# Leeson's formula from a noisy tank

**Model.** One mode of a dielectric resonator, coupled to a load and to an active device, is represented near resonance by a parallel circuit: capacitance $C$, inductance $L_t$, resonator loss conductance $G_0$, load conductance $G_L$. The device supplies a negative conductance that cancels the total loss. Its limiting action holds the amplitude near $A$ and does not shift the phase.

**Conventions.**

- The tank voltage is $v=A\cos(\omega_0t+\phi)$, with $A$ a peak value and $\omega_0=1/\sqrt{L_tC}$.
- Noise densities $S_i$, $S_v$ are one-sided and per hertz.
- The offset from the carrier is $\Delta\omega=2\pi\Delta f$.
- $\mathcal L(\Delta\omega)$ is the phase-noise power in 1 Hz at one sideband, divided by the carrier power. Its unit is 1/Hz.

**Noise premises.** The noise current is stationary, Gaussian and white around $\omega_0$. Resonator loss and load are at temperature $T$, with $\hbar\omega_0\ll kT$.

## Problem 1: loaded Q and tank power

Express the loaded quality factor $Q$ and the dissipated power $P_s$ through the circuit elements. Which fraction of $P_s$ reaches the load?

**Solution.** The total conductance is $G=G_0+G_L$. The stored energy is $W=CA^2/2$, and the mean power dissipated in $G$ is

$$P_s=G\,\langle v^2\rangle=\tfrac12GA^2 .$$

Hence

$$Q=\frac{\omega_0W}{P_s}=\frac{\omega_0C}{G}.$$

The unloaded quality factor counts $G_0$ alone: $Q_0=\omega_0C/G_0$. Therefore $G_0/G=Q/Q_0$, and the load receives

$$\frac{P_L}{P_s}=\frac{G_L}{G}=1-\frac{Q}{Q_0}.$$

So the power that belongs with the *loaded* $Q$ is the power in resonator loss and load together.

## Problem 2: impedance of the compensated tank

The device contributes $-G$. Find the impedance $Z$ seen by a small current at $\omega_0+\Delta\omega$, for offsets within the half-bandwidth $\omega_0/2Q$ and $Q\gg1$.

**Solution.** The conductances cancel, and the admittance is

$$Y=j\omega C+\frac{1}{j\omega L_t}=jC\,\frac{\omega^2-\omega_0^2}{\omega}.$$

With $\omega=\omega_0+\Delta\omega$ and $x=\Delta\omega/\omega_0$,

$$Y=2jC\,\Delta\omega\,\frac{1+x/2}{1+x}.$$

Within the half-bandwidth $|x|\le1/(2Q)\ll1$, so the last fraction tends to 1 and

$$|Z|^2=\frac{1}{4C^2\Delta\omega^2}.$$

Inserting $C=QG/\omega_0$ gives

$$|Z|^2=\frac1{G^2}\left(\frac{\omega_0}{2Q\,\Delta\omega}\right)^2 .$$

To this order the value is the same at $+\Delta\omega$ and $-\Delta\omega$.

## Problem 3: noise voltage on the tank

The device adds a white noise current of density $S_a$, uncorrelated with the thermal noise of $G$. Define a noise factor $F$ and find the voltage density $S_v$ that the linear tank would show at either sideband.

**Solution.** By Nyquist's theorem for $\hbar\omega_0\ll kT$, the conductance $G$ contributes $4kTG$. Uncorrelated densities add:

$$S_i=4kTG+S_a=4FkTG,\qquad F=1+\frac{S_a}{4kTG}.$$

Thus $F$ includes the active device and refers to the total loaded conductance. Filtering by the tank gives

$$S_v=S_i|Z|^2=\frac{4FkT}{G}\left(\frac{\omega_0}{2Q\,\Delta\omega}\right)^2 .$$

This is amplitude and phase noise together, before the limiting action is taken into account.

## Problem 4: the phase part

Show that half of $S_v$ is phase noise.

**Solution.** Represent the noise in a narrow band at $\omega_0+\Delta\omega$ by a tone of amplitude $a\ll A$. With $\psi=\Delta\omega\,t+\theta$ and the carrier phase set to zero,

$$v=\operatorname{Re}\left\{\left[A+a\,e^{j\psi}\right]e^{j\omega_0t}\right\}.$$

To first order in $a/A$, the bracket has

- amplitude $A+a\cos\psi$,
- phase $\phi=(a/A)\sin\psi$.

The limiting action removes the amplitude deviation and leaves $\phi$. The voltage that belongs to $\phi$ is

$$-A\phi\sin\omega_0t=-a\sin\psi\,\sin\omega_0t=\frac a2\left[\cos(\omega_0t+\psi)-\cos(\omega_0t-\psi)\right].$$

One tone therefore yields two phase sidebands of amplitude $a/2$. Each carries one quarter of the tone's power.

The noise at $\omega_0-\Delta\omega$ does the same. Stationary noise at different frequencies is uncorrelated, so powers add. Each sideband receives one quarter from its own side and one quarter from the mirror side:

$$S_v^{(\phi)}=\tfrac14S_v+\tfrac14S_v=\tfrac12S_v .$$

## Problem 5: Leeson's formula

Assemble $\mathcal L(\Delta\omega)$.

**Solution.** Noise and carrier appear across the same conductance, so the power ratio is the ratio of mean-square voltages:

$$\mathcal L=\frac{S_v/2}{A^2/2}=\frac{S_v}{A^2}.$$

From Problem 1, $A^2=2P_s/G$. With $S_v$ from Problem 3 the conductance cancels:

$$\boxed{\;\mathcal L(\Delta\omega)=\frac{2FkT}{P_s}\left(\frac{\omega_0}{2Q\,\Delta\omega}\right)^2\;}$$

Here $Q$ is the loaded quality factor, $P_s$ the power dissipated in the total loaded conductance, and $F$ the noise factor of Problem 3. At fixed $F$, $P_s$ and $Q$, a tenfold offset lowers $\mathcal L$ by a factor of 100, that is by 20 dB.

## Problem 6: second route, and the lower limit of the offset

The boxed formula diverges as $\Delta\omega\to0$, although the total carrier power is finite. Treat the phase as a random walk, find the full line shape, and recover the formula.

**Solution.** *One kick.* A short current pulse of charge $q$ changes the capacitor voltage by $q/C$ and leaves the inductor current unchanged. Write the state as $v=A\cos\vartheta$, $u=A\sin\vartheta$, where $u$ is the inductor current times $\omega_0L_t$ and $\vartheta=\omega_0t+\phi$. From $\vartheta=\arctan(u/v)$ at fixed $u$, to first order,

$$\delta\phi=-\frac{\sin\vartheta}{A}\,\frac qC .$$

The second-order term is proportional to $\sin2\vartheta$ and averages to zero over a cycle.

*Many kicks.* The factor $\sin\vartheta$ shifts noise near $\omega_0$ down to slow phase changes. The density at other frequencies does not enter the slow phase, and may be taken as flat. A flat one-sided density $S_i$ has the autocorrelation $\tfrac12S_i\,\delta(\tau)$. With the cycle average $\langle\sin^2\vartheta\rangle=\tfrac12$, the variance of the phase change over a time $\tau$ is $2D|\tau|$, where

$$2D=\frac{S_i}{2}\,\frac{1}{C^2A^2}\,\frac12=\frac{S_i}{4C^2A^2}.$$

Inserting $S_i=4FkTG$, $C=QG/\omega_0$ and $A^2=2P_s/G$ gives

$$D=\frac{FkT}{P_s}\,\frac{\omega_0^2}{4Q^2}.$$

*Line shape.* For a Gaussian phase change, $\langle e^{j[\phi(t+\tau)-\phi(t)]}\rangle=e^{-D|\tau|}$. At constant amplitude, the power density per hertz relative to the total carrier power is the Fourier transform

$$\mathcal L(\Delta\omega)=\int_{-\infty}^{\infty}e^{-D|\tau|}\cos(\Delta\omega\,\tau)\,d\tau=\frac{2D}{D^2+\Delta\omega^2}.$$

Its integral over $\Delta\omega/2\pi$ from $-\infty$ to $\infty$ is 1, so the total power is finite. For $\Delta\omega\gg D$,

$$\mathcal L\to\frac{2D}{\Delta\omega^2}=\frac{2FkT}{P_s}\left(\frac{\omega_0}{2Q\,\Delta\omega}\right)^2,$$

which is the boxed formula, now without the sideband argument of Problem 4. The premises on the offset are therefore

$$D\ll\Delta\omega\le\frac{\omega_0}{2Q}.$$

Toward small offsets the full line shape levels off, while the boxed formula keeps rising and is already too high by a factor of 2 at $\Delta\omega=D$. Both are plotted as $D\mathcal L$ against $\Delta\omega/D$, a scaling in which no oscillator parameter remains to be fixed. Well above $\Delta\omega=D$ the two curves merge.

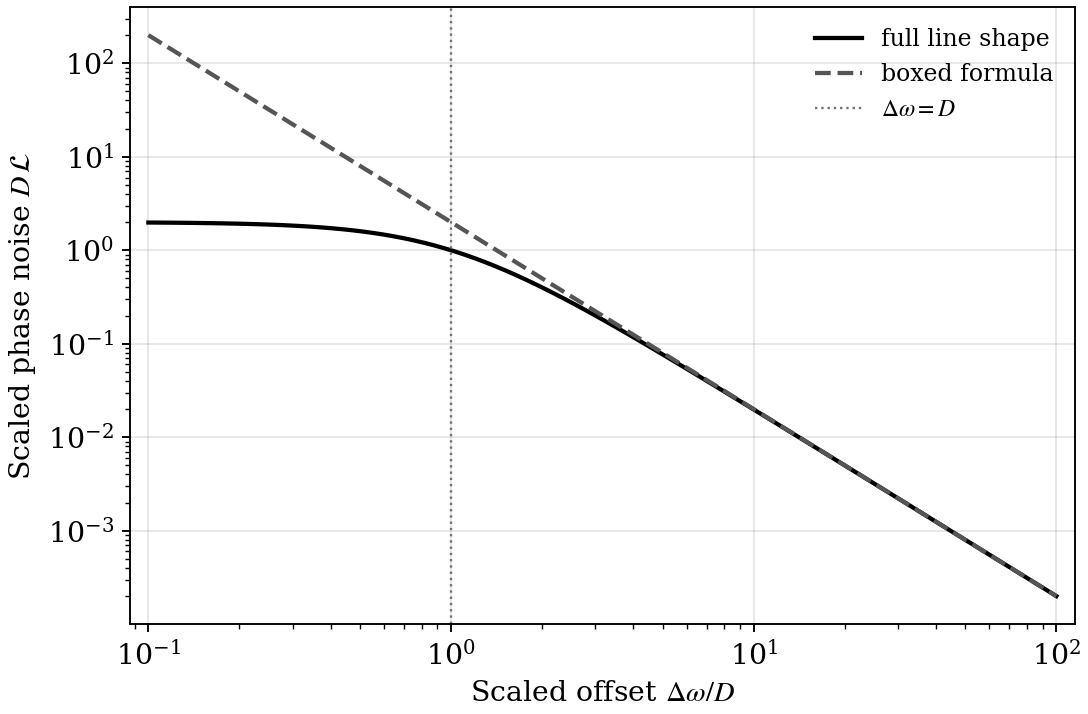

## Problem 7: a dielectric-resonator oscillator

A model oscillator runs at 10 GHz and 300 K and delivers 10 mW to its load. Assumed parameters are an unloaded quality factor of 5000, a loaded quality factor of 1000 and a noise factor of 4. The noise is taken as white at all offsets considered.

(a) Find $P_s$ and the half-bandwidth.
(b) Find $\mathcal L$ at offsets of 10, 100 and 1000 kHz.
(c) Check the offset limits and the condition $\hbar\omega_0\ll kT$.
(d) The load coupling is reduced until the loaded $Q$ doubles. Load power, $Q_0$ and $F$ are kept. By how much does $\mathcal L$ change?

**Solution.** (a) From Problem 1,

$$P_s=\frac{P_L}{1-Q/Q_0},$$

which gives 12.5 mW. The half-bandwidth $f_0/2Q$ is 5 MHz.

(b) In terms of ordinary frequencies, $\omega_0/(2Q\Delta\omega)=f_0/(2Q\Delta f)$. The prefactor $2FkT/P_s$ is 2.65 × 10⁻¹⁸ per Hz. The level in dBc/Hz is $10\log_{10}(\mathcal L\cdot1\,\text{Hz})$.

| Offset (kHz) | $(f_0/2Q\Delta f)^2$ | $\mathcal L$ (1/Hz) | Level (dBc/Hz) |
|---|---|---|---|
| 10 | 2.50 × 10⁵ | 6.63 × 10⁻¹³ | -121.8 |
| 100 | 2500 | 6.63 × 10⁻¹⁵ | -141.8 |
| 1000 | 25 | 6.63 × 10⁻¹⁷ | -161.8 |

(c) The offset limits and the thermal-noise condition are checked with the model's numbers:

- *Upper limit.* The largest offset, 1000 kHz, lies below the half-bandwidth. There the factor dropped from $|Z|^2$ in Problem 2, $[(1+x)/(1+x/2)]^2$, exceeds 1 by 1.0 × 10⁻⁴ at the upper sideband.
- *Lower limit.* The diffusion constant $D$ is 0.00131 per second. The smallest offset is $\Delta\omega=$ 6.28 × 10⁴ per second, more than a million times larger.
- *Thermal noise.* The ratio $\hbar\omega_0/kT$ is 0.0016, which is below one hundredth.

(d) Eliminating $P_s$ from the boxed formula,

$$\mathcal L=\frac{2FkT}{P_L}\left(1-\frac{Q}{Q_0}\right)\left(\frac{\omega_0}{2Q\,\Delta\omega}\right)^2 .$$

Doubling $Q$ changes the level by

$$10\log_{10}\left[\frac14\,\frac{1-2Q/Q_0}{1-Q/Q_0}\right]\ \text{dB},$$

which is -7.27 dB. The factor $1/4$ accounts for -6.02 dB. The remaining -1.25 dB come from the tank power, which rises to 16.7 mW because a larger share is now dissipated in the resonator.